# Choosing a conductivity estimate for a cracked coating

A thermal barrier coating protects the metal beneath it by the temperature drop it sustains, and flat cracks lying across the heat flow increase that drop. A micrograph can supply a crack density, $c=Na^3$, for $N$ cracks of radius $a$ per unit volume. The designer then needs a conductivity. Here the solid conducts 2 W/(m K), the cracks are perfectly insulating, and $c$ stays at 0.1 while their arrangement changes.

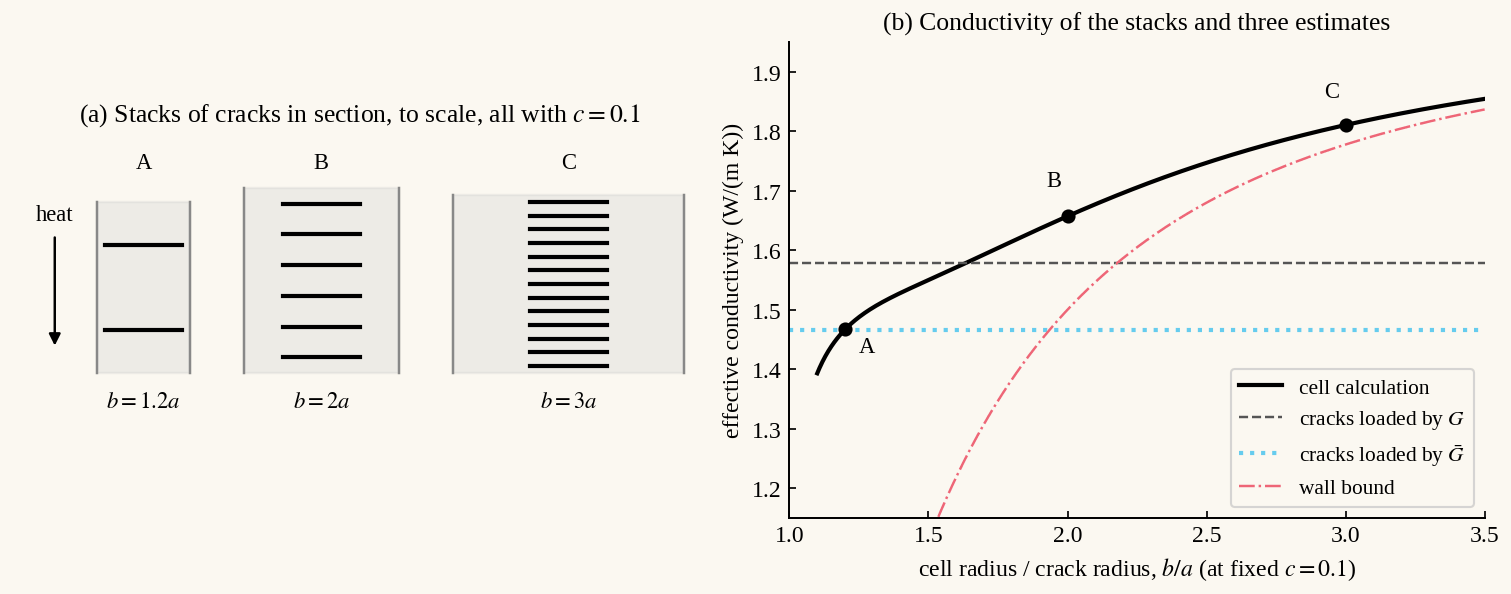

The black curve is a numerical solution for one regular stack in a cylinder of radius $b$, whose insulated side stands in for neighbouring stacks. For a coating 0.30 mm thick carrying 1 MW/m², the temperature drop in kelvin is 300 divided by the conductivity on the axis. Reading A and C gives drops almost 40 K apart, at the same crack density.

Three quick estimates compete:

- **Dotted, $k(1-8c/3)$.** Each crack feels the overall gradient $\bar G$. This is the best choice for sparse layers of crowded cracks, as in A.
- **Dashed, $k/(1+8c/3)$.** Each crack feels $G$, the mean gradient in the solid. This serves the middle range.
- **Dash-dotted, $k(1-a^2/b^2)$.** The column containing the cracks carries nothing, and heat uses only the ring around it. This wins for tight stacks such as C.

The handover from the second to the third needs no black curve. Find where the dashed and dash-dotted lines cross: there, the solution lies above both, so the higher estimate is the closer one on either side.

The successes differ in kind. The two horizontal lines contain no $b$; the solution merely passes through them. The dash-dotted line follows the solution because closely spaced cracks leave the material between them nearly bypassed. It is also a strict lower bound for these stacks, so the drop it predicts is never too small. For a random crack array, none of these rankings is guaranteed.